# Dopant flux in the pair-diffusion model

**Statement.** A donor on a lattice site, $A^+$, does not move by itself. It moves while it is paired with a point defect $X$ of one type (vacancy or self-interstitial). If pairs of all charge states are in local equilibrium with $A^+$, $X$ and the electrons, the total dopant flux is

$$\mathbf J=-D^*(n)\,\bigl[\nabla(Cs)+Cs\,\nabla\ln n\bigr]=-\frac{D^*(n)}{n}\,\nabla(nCs),$$

$$s=\frac{C_{X^0}}{C_{X^0}^*},\qquad D^*(n)=\sum_m d_m\left(\frac{n}{n_i}\right)^m .$$

A gradient of $s$ drives a dopant flux even where $C$ and $n$ are uniform. Where $C$ has a gradient too, the flux runs uphill, towards higher $C$, if the gradient of $s$ opposes that of $C$ and is steep enough. Problem 4 gives the threshold.

**Symbols.** $C$ is the concentration of substitutional $A^+$, $n$ that of electrons, and $n_i$ the intrinsic concentration. $C_{X^0}$ is the concentration of neutral defects, and an asterisk marks defect equilibrium. The integer $m$ counts the electrons taken up when a pair forms from $A^+$ and $X^0$, so the pair has charge number $z=1-m$. The coefficients $d_m$ are defined in Problem 2. The elementary charge $q$ is positive, and $\psi$ is the electrostatic potential.

**Premises.**

1. Temperature $T$, stress and $n_i$ are uniform.
2. Electrons are nondegenerate and share a uniform Fermi level, so $n=n_i\exp(q\psi/k_BT)$.
3. Donors, defects and pairs are dilute and ideal. Each pair species drifts and diffuses in its own gradient and obeys the Einstein relation.
4. Pair diffusivities $D_m$ and equilibrium constants $K_m$ do not depend on position or on $n$.

From Problem 4 on, a fifth premise is added: charge neutrality reads $n-p=C$ with $np=n_i^2$, where $p$ is the hole concentration. Charged pairs and free defects are left out of this balance.

## Problem 1. Pair concentrations and the meaning of $s$

Express the concentration $C_m$ of each pair species through $C$, $s$ and $n$. Show that $s$ is also the supersaturation of every charged state of $X$.

**Solution.** The result is

$$C_m=K_m\,C_{X^0}^*\,C\,s\left(\frac{n}{n_i}\right)^m,$$

with $C_{X^0}^*$ uniform.

*Proof.* The pairing reaction is

$$A^+ + X^0 + m\,e^- \rightleftharpoons (AX)^{1-m}.$$

Its charge balances, since $1+0-m=1-m$. For negative $m$ the electrons stand on the other side. The law of mass action fixes $C_m/(C\,C_{X^0}\,n^m)$ at a given temperature. Writing this constant as $K_m/n_i^m$ gives $C_m=K_m\,C\,C_{X^0}(n/n_i)^m$.

Forming a neutral defect exchanges no electron with the bands. Its equilibrium concentration $C_{X^0}^*$ therefore does not depend on $n$, and at uniform temperature and stress it is uniform. Substituting $C_{X^0}=s\,C_{X^0}^*$ gives the result.

A defect that has taken up $k$ electrons obeys, by the same law, $C_{X,k}=\kappa_k\,C_{X^0}(n/n_i)^k$ with a constant $\kappa_k$. At the same $n$, defect equilibrium gives $C_{X,k}^*=\kappa_k\,C_{X^0}^*(n/n_i)^k$. The ratio is $s$ for every $k$. Hence $s$ measures the supersaturation of the defect as a whole, although it is defined through the neutral state.

## Problem 2. Flux of one pair species

Find the flux $\mathbf J_m$ of pairs with charge number $1-m$, including drift in the built-in field.

**Solution.** The result is

$$\mathbf J_m=-d_m\left(\frac{n}{n_i}\right)^m\bigl[\nabla(Cs)+Cs\,\nabla\ln n\bigr],\qquad d_m=D_mK_mC_{X^0}^* .$$

The bracket is the same for every $m$.

*Proof.* The electric field is $-\nabla\psi$. By the Einstein relation, a species of charge number $z$ drifts with flux $-zD_mC_m\nabla(q\psi/k_BT)$. Premise 2 gives $\nabla(q\psi/k_BT)=\nabla\ln n$. Diffusion and drift together are

$$\mathbf J_m=-D_m\bigl[\nabla C_m+(1-m)\,C_m\nabla\ln n\bigr].$$

Differentiating the concentration from Problem 1 gives

$$\nabla C_m=K_mC_{X^0}^*\left(\frac{n}{n_i}\right)^m\bigl[\nabla(Cs)+m\,Cs\,\nabla\ln n\bigr].$$

The term with $m$ comes from the changing charge-state population, and the term with $1-m$ comes from drift. Their sum has the coefficient $m+(1-m)=1$, whatever the charge of the pair.

A neutral pair, $m=1$, shows what this means. It feels no field, yet its flux contains $Cs\,\nabla\ln n$, because more neutral pairs form where $n$ is higher. For a pair of charge number $+1$, $m=0$, the same term is pure drift.

## Problem 3. Total dopant flux

Sum over the charge states and write the flux as the gradient of a single product. What condition makes the flux vanish?

**Solution.** The sum is the flux in the opening statement. Where $D^*>0$, it vanishes if and only if $\nabla(nCs)=0$.

*Proof.* Each pair carries one dopant atom. Reactions that change the charge of a pair conserve this atom, so the dopant flux is $\mathbf J=\sum_m\mathbf J_m$. The common bracket from Problem 2 leaves the sum, and what remains is

$$D^*(n)=\sum_m d_m\left(\frac{n}{n_i}\right)^m.$$

The product rule gives

$$\nabla(Cs)+Cs\,\nabla\ln n=\frac{1}{n}\bigl[n\nabla(Cs)+Cs\,\nabla n\bigr]=\frac{\nabla(nCs)}{n}.$$

This is the second form of the flux. The charge states set the rate through $D^*(n)$, while the direction is set by $nCs$: dopants flow from high to low $nCs$.

## Problem 4. When is the flux uphill?

Use charge neutrality to eliminate $\nabla n$. For a profile along $x$, find the condition for a flux towards higher $C$. A prime denotes $d/dx$.

**Solution.** With the field factor

$$h=1+\frac{C}{\sqrt{C^2+4n_i^2}},\qquad 1<h<2,$$

the flux is

$$J=-D^*(n)\,\bigl[h\,s\,C'+C\,s'\bigr].$$

It is uphill if and only if $C'$ and $s'$ are nonzero, have opposite signs and satisfy

$$\left|\frac{s'}{s}\right|>h\left|\frac{C'}{C}\right| .$$

*Proof.* Neutrality, $n-n_i^2/n=C$, has the positive root

$$n=\frac{C+\sqrt{C^2+4n_i^2}}{2}.$$

Differentiation gives $d\ln n/d\ln C=C/\sqrt{C^2+4n_i^2}$, which lies between 0 and 1 for $C>0$. Hence $(\ln n)'=(h-1)\,C'/C$. Inserting this into the flux,

$$(Cs)'+Cs\,(\ln n)'=s\,C'+C\,s'+(h-1)\,s\,C'=h\,s\,C'+C\,s'.$$

Uphill flux means $J\,C'>0$, that is, $-C\,s'C'>h\,s\,C'^2$. This requires opposite signs of $s'$ and $C'$. Division by $Cs|C'|$ then gives the stated inequality.

Two limits follow. With $s=1$ everywhere, $J=-hD^*C'$, which is downhill. With $C'=0$, $J=-D^*C\,s'$. This flux is neither uphill nor downhill in $C$, but it is nonzero wherever $s$ has a slope.

## Problem 5. Uniformly doped layer beside a surface with $s=1$

A model silicon layer fills $x>0$ and has the uniform donor concentration $C_0=$ 5 × 10¹⁹ cm$^{-3}$. The surface at $x=0$ pins $s=1$ and lets no dopant through. In the layer the defect profile is held at

$$s(x)=1+(s_b-1)\left(1-e^{-x/L}\right),$$

with an assumed deep supersaturation $s_b=$ 5 and an assumed decay length $L=$ 200 nm. The intrinsic concentration at the process temperature is assumed to be $n_i=$ 10¹⁹ cm$^{-3}$. Three pair species are mobile, with the assumed coefficients $d_0=$ 10⁻¹⁵ cm² s⁻¹, the assumed $d_1=$ 2 × 10⁻¹⁵ cm² s⁻¹ and the assumed $d_2=$ 2 × 10⁻¹⁶ cm² s⁻¹.

Find the initial flux, and the initial gain of the strip between the surface and $a=$ 50 nm.

**Solution.** The flux in the layer is

$$J(x)=-D^*(n_0)\,C_0\,\frac{s_b-1}{L}\,e^{-x/L}.$$

It points to the surface, although the doping is uniform. At $x=a$ its magnitude is 1.31 × 10¹¹ cm$^{-2}$ s$^{-1}$.

*Proof.* Uniform $C_0$ makes $n$ uniform by neutrality. Its value is $n_0=$ 5.19 × 10¹⁹ cm$^{-3}$, or $n_0/n_i=$ 5.19. The charge-state sum has these terms:

| $m$ | Defect in the pair | Pair charge number | $d_m$ (cm² s⁻¹) | $d_m(n_0/n_i)^m$ (cm² s⁻¹) |
|---|---|---|---|---|
| 0 | $X^0$ | $+1$ | 10⁻¹⁵ | 10⁻¹⁵ |
| 1 | $X^-$ | $0$ | 2 × 10⁻¹⁵ | 1.04 × 10⁻¹⁴ |
| 2 | $X^{2-}$ | $-1$ | 2 × 10⁻¹⁶ | 5.39 × 10⁻¹⁵ |

The last column adds up to $D^*(n_0)=$ 1.68 × 10⁻¹⁴ cm² s⁻¹. With $C'=0$, Problem 4 gives $J=-D^*C_0s'$, and $s'=(s_b-1)e^{-x/L}/L$ is positive. This proves the formula.

Let $C_T$ be the total dopant concentration, substitutional plus paired. No dopant crosses the surface, so the strip $0<x<a$ gains what enters at $a$. Its mean total concentration $\bar C_T$ initially rises at the rate

$$\frac{d\bar C_T}{dt}=\frac{|J(a)|}{a},$$

which equals 2.61 × 10¹⁶ cm$^{-3}$ s$^{-1}$.

The gain begins at the surface plane. Inside the layer, conservation gives

$$\frac{\partial C_T}{\partial t}=-J'=D^*C_0\,s''=-D^*C_0\,\frac{s_b-1}{L^2}\,e^{-x/L}<0,$$

so each interior point initially loses dopant. What the interior loses arrives at the blocked surface and starts a pile-up there.

## Problem 6. Uphill flux into the pile-up

Suppose that $C$ now falls with depth at $x=a$, while its value there is still $C_0$ and $s(x)$ is unchanged. How steep may the fall be before the flux towards the surface stops? What is the flux at half that slope?

**Solution.** The flux stops at the relative slope

$$-\frac{C'}{C}=g_c=\frac{s'(a)}{h\,s(a)},$$

here 4.29 × 10⁴ cm$^{-1}$. For any smaller positive relative slope the flux is uphill. At half of $g_c$ it has half the magnitude found in Problem 5, 6.53 × 10¹⁰ cm$^{-2}$ s$^{-1}$.

*Proof.* Write the slope as $C'/C=-\theta g_c$. Problem 4 gives

$$J(a)=-D^*\bigl[-\theta\,h\,s\,C_0\,g_c+C_0s'\bigr]=-(1-\theta)\,D^*C_0\,s'(a).$$

For $0<\theta<1$ this is negative, so dopants move towards the surface. Since $C'<0$, that is also the direction of higher $C$. The flux vanishes at $\theta=1$ and is halved at $\theta=1/2$. The numbers follow from $s(a)=$ 1.88 and $h=$ 1.93.

## Problem 7. The pile-up that stops the flux

Keep $s(x)$ fixed and let the donor concentration deep in the layer be $C_0$. Find the surface concentration $C_s$ of the profile that carries no flux at any depth.

**Solution.** With $n_s$ the electron concentration at the surface,

$$n_s=\sqrt{n_i^2+s_b\,(n_0^2-n_i^2)},\qquad C_s=n_s-\frac{n_i^2}{n_s}.$$

For the model layer $C_s=$ 1.13 × 10²⁰ cm$^{-3}$, which is 2.27 times the deep value.

*Proof.* By Problem 3, zero flux requires uniform $nCs$. Multiplying the neutrality condition by $n$ gives $nC=n^2-n_i^2$. The quantity $(n^2-n_i^2)\,s$ is therefore the same at the surface, where $s=1$, and deep in the layer, where $s=s_b$:

$$n_s^2-n_i^2=s_b\,(n_0^2-n_i^2).$$

Solving for $n_s$ and using neutrality once more gives $C_s$.

The pile-up ratio has bounds that hold for any doping. Zero flux in Problem 4 means $h\,d\ln C=-d\ln s$, so

$$\ln\frac{C_s}{C_0}=\int_1^{s_b}\frac{1}{h}\,\frac{ds}{s}.$$

Since $1<h<2$, it follows for $s_b>1$ that

$$\sqrt{s_b}<\frac{C_s}{C_0}<s_b .$$

For the assumed $s_b$ the lower bound is 2.24 and the upper bound is 5. The coefficients $d_m$ do not enter $C_s$: they set how fast dopants move, while the defect profile and neutrality set the pile-up at which the flux ends.

The bounds $\sqrt{s_b}<C_s/C_0<s_b$ are drawn here together with the pile-up ratio as a function of the deep donor concentration $C_0$, with $s_b=$ 5 and $n_i=$ 10¹⁹ cm$^{-3}$ held fixed. The ratio is close to the upper bound where $C_0$ is far below $n_i$, and falls towards the lower bound where $C_0$ is far above $n_i$.

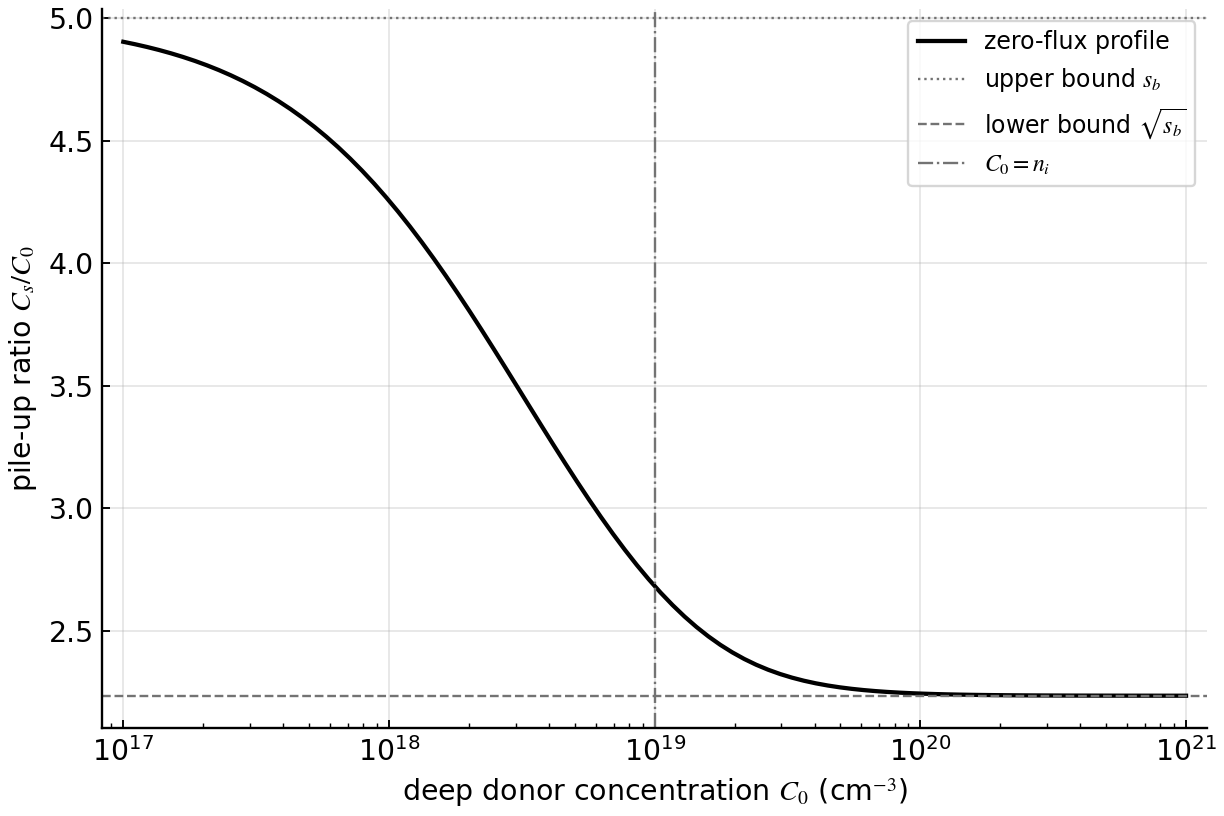

